# Pressure overshoot caused by vent-panel inertia

## Question

A thin steel cover closes a square relief opening in the vertical side wall of an exhaust plenum. A silane–air deflagration inside the plenum raises the pressure. At a set overpressure the fasteners let go, and the cover moves outward, parallel to itself. Because the cover has mass, the pressure continues to rise while it moves. Find the overpressure gained before the vent is open.

**Notation**

- $p(t)$ is the overpressure in the plenum, the inside pressure minus the ambient pressure.
- $t=0$ is the instant of release, and $p_r=p(0)\ge 0$ is the release overpressure.
- $A$ is the area of the cover and $m$ its areal mass (mass divided by area).
- $y(t)$ is the outward displacement of the cover, and $x$ is the displacement at which the vent counts as open.
- $G>0$ is the rate of rise of overpressure in the closed plenum.
- The *overshoot* is the overpressure gained between release and the instant at which $y=x$.

**Premises**

1. The cover is rigid, starts from rest and translates horizontally. Guides carry its weight without friction.
2. The overpressure $p(t)$ acts uniformly on the inner face. Ambient pressure acts on the outer face. Air drag and the inertia of the surrounding air are set to zero.
3. After release the fasteners exert no force.
4. In parts (b) to (d), no gas leaks past the cover before $y=x$, and $p$ is taken to rise at the constant rate $G$. Part (e) drops this premise.

## Solution

### (a) Displacement for any pressure history [3 marks]

The net outward force on the cover is $pA$, and its mass is $mA$. Newton's second law gives $mA\,\ddot y=pA$. The area cancels:

$$m\,\ddot y(t)=p(t),\qquad y(0)=0,\quad \dot y(0)=0 .$$

The displacement at time $T$ is the integral of the velocity. Integrate by parts, with $-(T-t)$ as the antiderivative of 1:

$$y(T)=\int_0^T \dot y\,dt=\Big[-(T-t)\,\dot y\Big]_0^T+\int_0^T (T-t)\,\ddot y\,dt .$$

The bracket vanishes at $t=T$ because $T-t=0$ there, and at $t=0$ because the cover starts from rest. Inserting the equation of motion gives

$$m\,y(T)=\int_0^T (T-t)\,p(t)\,dt. \tag{1}$$

### (b) Opening time and overshoot for release at zero overpressure [5 marks]

The low-pressure limit of release is $p_r=0$. By premise 4 the overpressure is then $p=Gt$, and equation (1) becomes

$$m\,y(T)=G\int_0^T (Tt-t^2)\,dt=G\left(\frac{T^3}{2}-\frac{T^3}{3}\right)=\frac{G\,T^3}{6}.$$

The vent is open when $y=x$. Call that time $t_0$. Then $G t_0^3=6mx$, and so

$$\boxed{\,t_0=\left(\frac{6\,m\,x}{G}\right)^{1/3}}\tag{2}$$

During this time the overpressure rises by $P_0=G t_0$. Taking $G=(G^3)^{1/3}$ inside the cube root gives

$$\boxed{\,P_0=\left(6\,m\,x\,G^2\right)^{1/3}}\tag{3}$$

**Units.** The product $mx$ has the unit kg/m, and $G$ has the unit Pa/s = kg/(m s³). Their quotient has the unit s³, as equation (2) requires. The product $mxG^2$ has the unit kg³/(m³ s⁶) = Pa³, as equation (3) requires.

**Scaling.** At fixed $x$ and $G$, the overshoot varies as $m^{1/3}$, so halving it takes a cover with one eighth of the areal mass. At fixed $m$ and $x$, it varies as $G^{2/3}$, so a rate of rise eight times as high gives four times the overshoot. The opening time is then half as long.

### (c) Speed at opening and energy check [3 marks]

Integrating $m\ddot y=Gt$ once gives $\dot y=Gt^2/(2m)$. At $t_0$, equation (2) allows the replacement $G/m=6x/t_0^3$:

$$v_0=\frac{G\,t_0^2}{2m}=\frac{3x}{t_0}. \tag{4}$$

The speed at opening is three times the mean speed $x/t_0$.

The net work done by the pressures on the two faces, per unit area of cover, is

$$\int_0^{t_0}p\,\dot y\,dt=\int_0^{t_0}Gt\,\frac{Gt^2}{2m}\,dt=\frac{G^2t_0^4}{8m}.$$

The kinetic energy per unit area is

$$\frac12 m v_0^2=\frac m2\left(\frac{Gt_0^2}{2m}\right)^2=\frac{G^2t_0^4}{8m}.$$

The two agree, as the work–energy theorem requires.

### (d) Release at a finite overpressure [6 marks]

Now let $p_r>0$, so that $p=p_r+Gt$. Equation (1) gives, at the opening time $T$,

$$m x=\frac{p_r T^2}{2}+\frac{G T^3}{6}.$$

Let $\Delta=GT$ be the overshoot. Multiplying by $6G^2$ and using $6mxG^2=P_0^3$ gives

$$\Delta^3+3p_r\Delta^2=P_0^3. \tag{5}$$

For $\Delta>0$ the left side increases strictly from zero without bound. Equation (5) therefore has one positive root.

**Bound on the overshoot.** At $\Delta=P_0$ the left side would be $P_0^3+3p_rP_0^2$, which exceeds $P_0^3$. The root is therefore smaller than $P_0$:

$$\Delta<P_0 .$$

**Bounds on the total overpressure.** Let $P=p_r+\Delta$ be the overpressure at opening. Expanding its cube and inserting equation (5) gives

$$P^3=\Delta^3+3p_r\Delta^2+3p_r^2\Delta+p_r^3=P_0^3+3p_r^2\Delta+p_r^3 .$$

The added terms are positive, so $P>P_0$. Together with $\Delta<P_0$ this yields

$$P_0<P<P_0+p_r. \tag{6}$$

As $p_r\to0$ at fixed $m$, $x$ and $G$, both bounds tend to $P_0$. This recovers part (b) as the low-pressure limit.

**A second upper bound.** Factor the difference of cubes:

$$P-P_0=\frac{P^3-P_0^3}{P^2+PP_0+P_0^2}=\frac{3p_r^2\Delta+p_r^3}{P^2+PP_0+P_0^2}.$$

Because $\Delta<P_0$, the numerator is smaller than $3p_r^2P_0+p_r^3$. Because $P>P_0$, the denominator is larger than $3P_0^2$. Hence

$$0<P-P_0<\frac{p_r^2}{P_0}\left(1+\frac{p_r}{3P_0}\right). \tag{7}$$

For small $p_r/P_0$, the total overpressure at opening thus differs from $P_0$ in second order in $p_r$. The overshoot differs in first order, since $\Delta=P-p_r$.

### (e) Effect of leakage during the motion [5 marks]

Replace premise 4 by a weaker one. Gas may escape through the growing gap, and the net rate of rise is taken to satisfy $\dot p\le G$, with $p\ge0$ throughout the motion. Let $P'$ be the overpressure when the displacement reaches $x$ at time $T$.

If $P'\le p_r$, there is no positive overshoot, and the leak-free value $\Delta$ from equation (5) is not exceeded. Otherwise set $\Delta'=P'-p_r>0$.

The rise $\Delta'$ took place at a rate no greater than $G$, so

$$T\ge\frac{\Delta'}{G}.$$

Count time backward from opening, $s=T-t$. During an interval $s$ the pressure can have risen by at most $Gs$, so

$$p(T-s)\ge P'-Gs .$$

In terms of $s$, equation (1) reads $mx=\int_0^T s\,p(T-s)\,ds$. Since $p\ge0$, leaving out the part with $s>\Delta'/G$ cannot increase the integral. Therefore

$$mx\ge\int_0^{\Delta'/G}s\,(p_r+\Delta'-Gs)\,ds
=\frac{(p_r+\Delta')\Delta'^2}{2G^2}-\frac{\Delta'^3}{3G^2}
=\frac{\Delta'^3+3p_r\Delta'^2}{6G^2}.$$

Multiplying by $6G^2$ gives

$$\Delta'^3+3p_r\Delta'^2\le 6mxG^2=P_0^3 .$$

The left side is the increasing function that appears in equation (5), so

$$\Delta'\le\Delta. \tag{8}$$

The same argument applies at any earlier instant, with the displacement $y$ at that instant in place of $x$. Since $p\ge0$, the velocity never becomes negative, and therefore $y\le x$. The bound $p_r+\Delta$ thus covers the whole motion up to opening. Under the stated conditions, neglecting leakage gives an upper bound on the overpressure during this motion.

### (f) Numerical illustration: thin steel cover on an exhaust plenum [4 marks]

The square cover has side $b=$ 0.6 m. The model takes an assumed areal mass $m=$ 8 kg/m², an assumed rate of rise $G=$ 200 kPa/s and an assumed release overpressure $p_r=$ 0.2 kPa.

**Opening distance.** The vent counts as open when the gap around the cover has the same area as the opening. The gap has perimeter $4b$ and width $x$, so $4bx=b^2$ and

$$x=\frac b4 .$$

This gives $x=$ 0.150 m and $6mx=$ 7.20 kg/m.

**Release at zero overpressure.** Equations (2), (3) and (4) give

- opening time $t_0=$ 33.0 ms,
- overshoot $P_0=$ 6.60 kPa,
- speed at opening $v_0=$ 13.6 m/s.

**Release at the assumed overpressure.** The positive root of equation (5), with $T=\Delta/G$ and $P=p_r+\Delta$, gives

| Quantity | Value |
|---|---|
| Overshoot $\Delta$ | 6.41 kPa |
| Opening time $T$ | 32.0 ms |
| Overpressure at opening $P$ | 6.61 kPa |
| Difference $P-P_0$ | 5.93 Pa |
| Upper bound on $P-P_0$ from (7) | 6.12 Pa |

The difference lies below its bound. In this model the overpressure at opening is more than ten times the release overpressure, so a plenum designed to withstand $p_r$ alone would be underdesigned. By part (e), leakage that keeps $\dot p\le G$ and $p\ge0$ cannot raise the overpressure during the motion above

$$P=p_r+\Delta=\ $$ 6.61 kPa.

How do the overshoot and the overpressure at opening change if the cover is released at a higher overpressure? The plot shows $\Delta$ and $P$ from equation (5) against $p_r$, together with the bounds (6), for leak-free motion with $m=$ 8 kg/m², $G=$ 200 kPa/s and $x=$ 0.150 m held fixed. The overshoot falls from the start as $p_r$ grows, whereas $P$ at first stays close to $P_0$ and then rises, always between its two bounds.

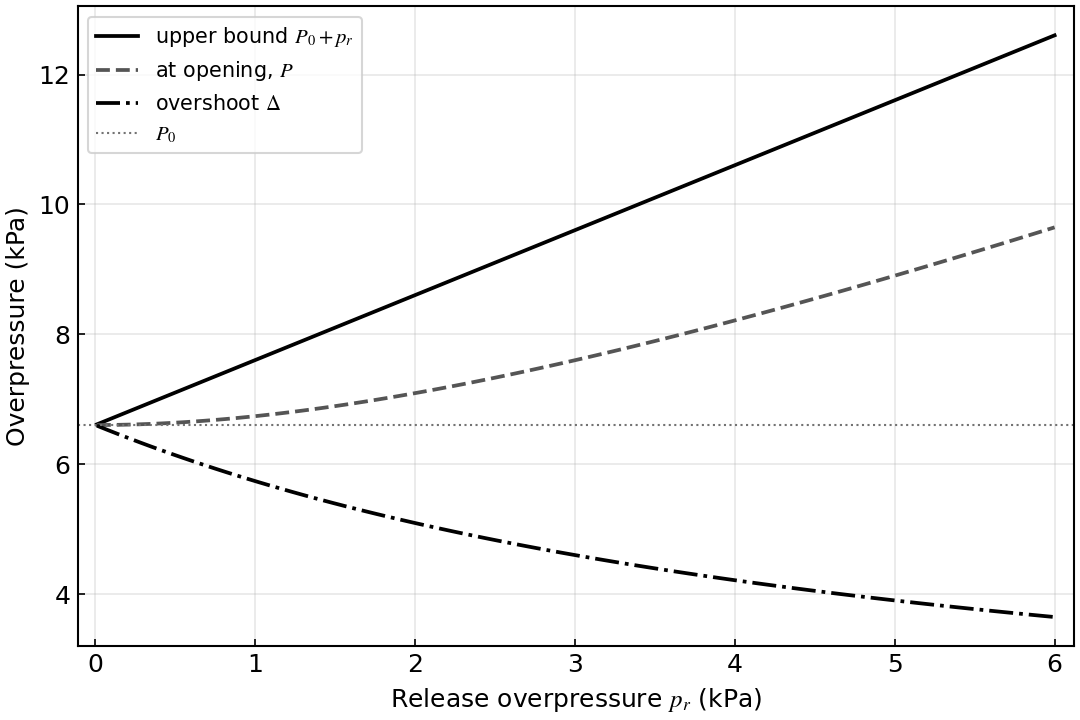

